# The chirped sech pulse of the Haus master equation

**1. Conventions.** The field in the resonator has one transverse mode and one polarization and is proportional to $\mathrm{Re}[A\,e^{i\omega_0t}]$. The envelope $A(T,t)$ is normalized so that $|A|^2$ is the power and $W=\int|A|^2dt$ is the intracavity pulse energy. The fast time $t$ is measured in a frame moving with the group velocity at $\omega_0$. The slow time $T$ advances by $T_R$ in each round trip. With this sign of the carrier, a component $e^{i\Omega t}$ of $A$ has the optical frequency $\omega_0+\Omega$, and a round-trip phase $\varphi(\omega)$ enters as $e^{-i\varphi}$.

**2. The premises behind the operator.**

- The gain saturates slowly: it depends on $W$ and is constant across the pulse. The gain $g$ and the low-power loss $l$ are amplitude coefficients per round trip.
- The net gain is parabolic in frequency, centred at $\omega_0$, with a fixed coefficient $D_g$. It multiplies each spectral component by $\exp(g-l-D_g\Omega^2)$.
- The spectral phase is quadratic. Its constant and linear terms are absorbed in the carrier phase and in $t$, which leaves the factor $\exp(-iD\Omega^2)$ with $D=\varphi''(\omega_0)/2$. Thus $D$ is **half** the round-trip group-delay dispersion, and $D<0$ is anomalous dispersion.
- The absorber and the Kerr effect respond instantaneously and linearly in the power. They lower the loss by $\gamma|A|^2$ and raise $\varphi$ by $\delta|A|^2$, giving the factor $\exp[(\gamma-i\delta)|A|^2]$.
- The pulse changes little in one round trip, and the exponents are kept to first order.

To first order the effects add, whatever the sequence of the elements, and the change of $A$ per round trip is $T_R\,\partial_TA$. Since $\partial_t^2e^{i\Omega t}=-\Omega^2e^{i\Omega t}$, the factor $-\Omega^2$ becomes $\partial_t^2$ in the time domain:

$$T_R\,\partial_TA=\left[g-l+(D_g+iD)\,\partial_t^2+(\gamma-i\delta)|A|^2\right]A. \tag{1}$$

We take $D_g>0$, $\gamma>0$, $\delta\ge0$ and either sign of $D$. The case $D_g=\gamma=0$ is treated in note 9.

**3. A stationary pulse may still turn its phase.** The power profile repeats if $A$ returns with a constant phase shift $\psi$ per round trip. The trial solution is therefore

$$A=A_0\,(\operatorname{sech}x)^{1+i\beta}\,e^{i\psi T/T_R},\qquad x=\frac t\tau, \tag{2}$$

with $A_0>0$, $\tau>0$ and real $\beta$ and $\psi$. The complex power means $\exp[(1+i\beta)\ln\operatorname{sech}x]$ with the real logarithm. Hence $|A|^2=A_0^2\operatorname{sech}^2x$ for every $\beta$. From $\int\operatorname{sech}^2x\,dx=2$ and the half-power condition $\cosh x=\sqrt2$, the energy and the full width at half maximum are

$$W=2A_0^2\tau,\qquad t_p=2\tau\operatorname{arcosh}\sqrt2. \tag{3}$$

**4. Where $2+3i\beta-\beta^2$ comes from.** Put $s=1+i\beta$ and $u=\operatorname{sech}^sx$. Then $u'=-s\,u\tanh x$. A second derivative, with $\tanh^2x=1-\operatorname{sech}^2x$, gives

$$u''=\left[s^2\tanh^2x-s\operatorname{sech}^2x\right]u=\left[s^2-s(s+1)\operatorname{sech}^2x\right]u,$$

and $s(s+1)=(1+i\beta)(2+i\beta)=2+3i\beta-\beta^2$. The second derivative thus produces a term with the same time dependence as $|A|^2A$, so the two can cancel.

**5. There are two complex conditions.** Insert (2) in (1) and divide by $A$, which has no zeros:

$$i\psi=g-l+\frac{(D_g+iD)s^2}{\tau^2}+\left[(\gamma-i\delta)A_0^2-\frac{(D_g+iD)s(s+1)}{\tau^2}\right]\operatorname{sech}^2x.$$

The functions $1$ and $\operatorname{sech}^2x$ are linearly independent. So (2) solves (1) if and only if both of the following hold:

$$\boxed{(D_g+iD)(2+3i\beta-\beta^2)=(\gamma-i\delta)A_0^2\tau^2} \tag{4}$$

$$\boxed{g-l+\frac{(D_g+iD)(1+i\beta)^2}{\tau^2}=i\psi} \tag{5}$$

Equation (4) governs the shape, and (5) governs the net gain and the phase shift. Together with a saturation law $g(W)$, they are four real equations for $A_0$, $\tau$, $\beta$ and $\psi$.

**6. Which root gives the chirp.** Define

$$X=A_0^2\tau^2,\quad N=D_g^2+D^2,\quad p=\gamma D_g-\delta D,\quad q=-(\delta D_g+\gamma D).$$

Multiplying (4) by $D_g-iD$ turns its right side into $(p+iq)X$. The real and imaginary parts are then

$$N(2-\beta^2)=pX,\qquad 3N\beta=qX. \tag{6}$$

Eliminating $X$ gives $q\beta^2+3p\beta-2q=0$. For $q\ne0$ the product of the two roots is $-2$, so they have opposite signs. Because $X>0$, the second of equations (6) requires $\beta$ to have the sign of $q$. This selects $\beta=(\sqrt{9p^2+8q^2}-3p)/(2q)$. Rationalizing the numerator and using $X=3N\beta/q$,

$$\beta=\frac{4q}{M},\qquad X=\frac{12N}{M},\qquad M=3p+\sqrt{9p^2+8q^2}. \tag{7}$$

For $q\neq0$ the square root exceeds $3|p|$, so $M>0$. For $q=0$ we have $D=-\delta D_g/\gamma$ and $p=D_g(\gamma^2+\delta^2)/\gamma>0$. Equations (6) then give $\beta=0$ and $X=2N/p$, in agreement with (7). Each allowed set of coefficients therefore has one admissible pair $(\beta,X)$.

**7. How the energy enters.** Equation (4) fixes the product $A_0\tau$ and leaves the two factors open. By (3), $X=W\tau/2$, so

$$\tau=\frac{2X}{W}=\frac{24N}{MW},\qquad A_0^2=\frac{W^2}{4X}. \tag{8}$$

At fixed $D_g$, $D$, $\gamma$ and $\delta$, the width falls as $1/W$, the peak power grows as $W^2$, and $\beta$ is independent of $W$. The real and imaginary parts of (5) read

$$l-g=\frac{D_g(1-\beta^2)-2D\beta}{\tau^2},\qquad \psi=\frac{D(1-\beta^2)+2D_g\beta}{\tau^2}. \tag{9}$$

With (8) and a given $g(W)$, the first of these is the equation for the energy. If $W$ is prescribed, it gives the saturated gain that the pump has to sustain.

**8. What the gain condition means.** Multiply (1) by $A^*$, add the complex conjugate and integrate over $t$. Integration by parts gives $\int A^*\partial_t^2A\,dt=-\int|\partial_tA|^2dt$, which is real, so $D$ and $\delta$ drop out:

$$T_R\frac{dW}{dT}=2(g-l)W-2D_g\int|\partial_tA|^2dt+2\gamma\int|A|^4dt.$$

For the pulse (2), $|\partial_tA|^2=(A_0/\tau)^2(1+\beta^2)\operatorname{sech}^2x\tanh^2x$. The substitution $v=\tanh x$ gives $\int\operatorname{sech}^2x\tanh^2x\,dx=2/3$ and $\int\operatorname{sech}^4x\,dx=4/3$. Constant energy then requires

$$l-g=\frac23\gamma A_0^2-\frac{D_g(1+\beta^2)}{3\tau^2}. \tag{10}$$

Inserting the real part of (4), $\gamma A_0^2\tau^2=D_g(2-\beta^2)-3D\beta$, recovers the first of equations (9). That equation is therefore the energy balance: the loss saved by bleaching the absorber, less the loss in the spectral filter, makes up the difference between $l$ and $g$.

Far from the pulse, a weak wave $e^{i\Omega t}$ obeys (1) without the nonlinear term. Its amplitude grows at the rate $g-l-D_g\Omega^2$ per round trip. This background grows near $\Omega=0$ if $g>l$ and decays at every frequency if $g<l$. By (10), decay requires

$$2\gamma A_0^2\tau^2>D_g(1+\beta^2). \tag{11}$$

With $D_g>0$, this inequality cannot be met without the absorber.

**9. The two limits.** For a *pure fast absorber*, $D=\delta=0$. Then $q=0$ and $\beta=0$, and (4) becomes $2D_g=\gamma A_0^2\tau^2=\gamma W\tau/2$. With (9),

$$\tau=\frac{4D_g}{\gamma W},\qquad l-g=\frac{D_g}{\tau^2}=\frac{\gamma A_0^2}{2},\qquad\psi=0. \tag{12}$$

For the *soliton*, $D_g=\gamma=0$, with $\delta>0$ and $D\ne0$. The real part of (4) is $-3D\beta=0$, so $\beta=0$ again. The imaginary part is $2D=-\delta A_0^2\tau^2$, which demands $D<0$. Hence

$$\tau=\frac{4|D|}{\delta W},\qquad g=l,\qquad\psi=\frac{D}{\tau^2}=-\frac{\delta A_0^2}{2}. \tag{13}$$

With all four coefficients present, (7) shows that the chirp vanishes when $D/\delta=-D_g/\gamma$. At that dispersion the widths in (12) and (13) coincide, and both equal the width (8).

**10. The sign of the chirp and the spectral width.** The time derivative of the phase $\beta\ln\operatorname{sech}x$ is the instantaneous frequency offset, $-(\beta/\tau)\tanh x$. For $\beta<0$ the frequency rises through the pulse.

For the spectrum put $k=\Omega\tau$. The substitution $y=e^{2x}$ turns the Fourier integral into Euler's beta integral:

$$\int_{-\infty}^{\infty}\operatorname{sech}^sx\;e^{-ikx}dx=2^{s-1}\int_0^\infty\frac{y^{(s-ik)/2-1}}{(1+y)^s}dy=2^{s-1}\frac{\Gamma\!\left(\frac{s-ik}2\right)\Gamma\!\left(\frac{s+ik}2\right)}{\Gamma(s)}.$$

The two arguments in the numerator are $\tfrac12+\tfrac i2(\beta\mp k)$. With $|\Gamma(\tfrac12+iz)|^2=\pi/\cosh\pi z$ for real $z$, and $2\cosh a\cosh b=\cosh(a+b)+\cosh(a-b)$, the power spectrum is proportional to $1/(\cosh\pi\beta+\cosh\pi k)$. It falls to half its peak at $\cosh\pi k=2+\cosh\pi\beta$. Its full width $\Delta\nu$ in ordinary frequency thus obeys

$$t_p\,\Delta\nu=\frac{2}{\pi^2}\operatorname{arcosh}\sqrt2\;\operatorname{arcosh}(2+\cosh\pi\beta). \tag{14}$$

The product increases with $|\beta|$ from its minimum of 0.315 at $\beta=0$.

**11. A model Yb:YAG thin-disk oscillator.** Let the intracavity energy be $W$ = 10 µJ. The four coefficients are assumed round values, so the results belong to the model:

- group-delay dispersion $2D$ = −10000 fs² per round trip;
- gain filtering $D_g$ = 1000 fs²;
- Kerr coefficient $\delta$ = 0.005 rad/MW;
- absorber coefficient $\gamma$ = 0.0005 MW⁻¹.

These give $p$ = 25.5 fs²/MW, $q$ = −2.50 fs²/MW and $M$ = 153.3 fs²/MW, and then:

| Quantity | Equation | Value |
|---|---|---|
| Chirp parameter $\beta$ | (7) | −0.0652 |
| Width parameter $\tau$ | (8) | 407 fs |
| Duration $t_p$ | (3) | 717 fs |
| Peak power $A_0^2$ | (8) | 12.3 MW |
| Gain deficit $l-g$ | (9) | 0.00207 |
| Phase shift $\psi$ | (9) | −0.0308 rad |
| Product $t_p\,\Delta\nu$ | (14) | 0.316 |
| Spectral width $\Delta\nu$ | (14) | 0.441 THz |

The peak Kerr phase $\delta A_0^2$ is 0.0614 rad. It and the other round-trip quantities $\gamma A_0^2$, $|D|/\tau^2$, $D_g/\tau^2$ and $l-g$ are all below one tenth, in keeping with the first-order premise. Since $\beta<0$, the frequency rises through the pulse. The chirp would vanish at $2D$ = −20000 fs².

The soliton formula (13) gives $\tau$ = 400 fs, which differs from the full result by 1.7 %, whereas the absorber formula (12) gives 800 fs. In the balance (10), bleaching saves 0.00410 per round trip and the filter costs 0.00202, so (11) is satisfied. In this model, dispersion and the Kerr effect set the pulse width, while the absorber holds the saturated gain below the loss and makes the background decay.

The full width (8) follows the straight soliton line (13) over most of the anomalous range, but as $D$ approaches zero it passes through a finite minimum and then rises steeply for normal dispersion, where no soliton exists and the line is drawn at zero. The plot shows $\tau$ against $2D$ at $W$ = 10 µJ, with $D_g$, $\gamma$ and $\delta$ held at the values above. At the chirp-free point $2D$ = −20000 fs², both curves meet the absorber value (12) of 800 fs.

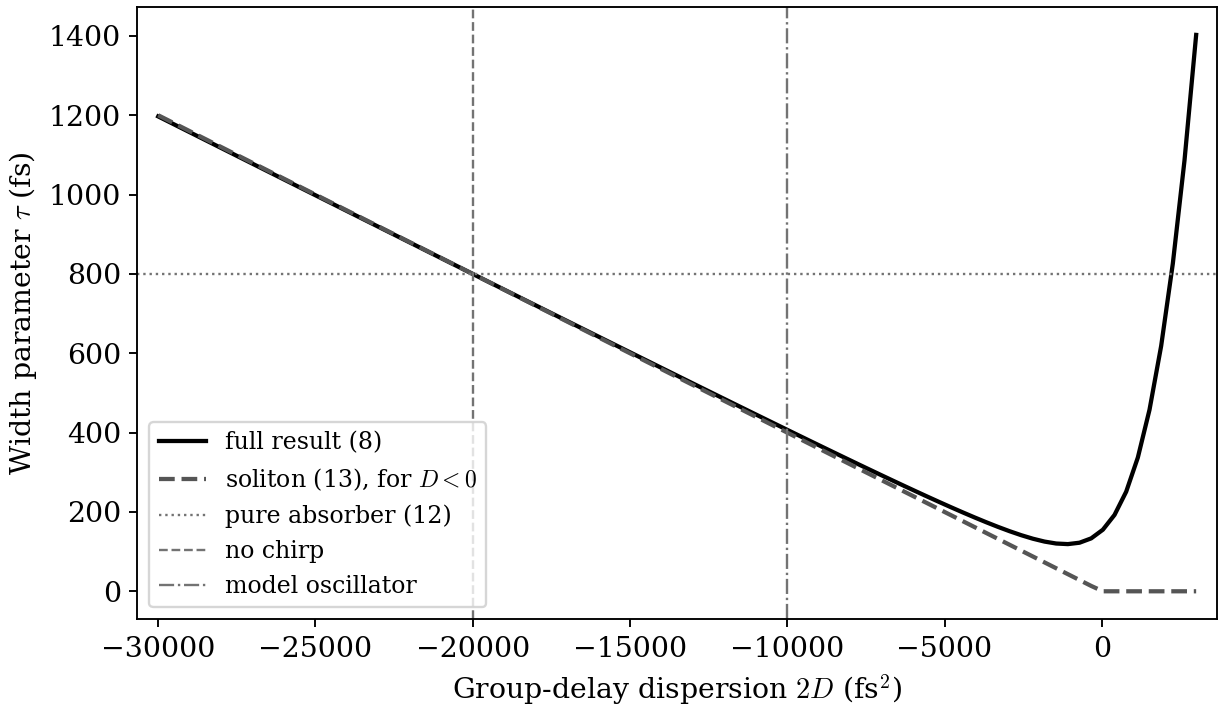

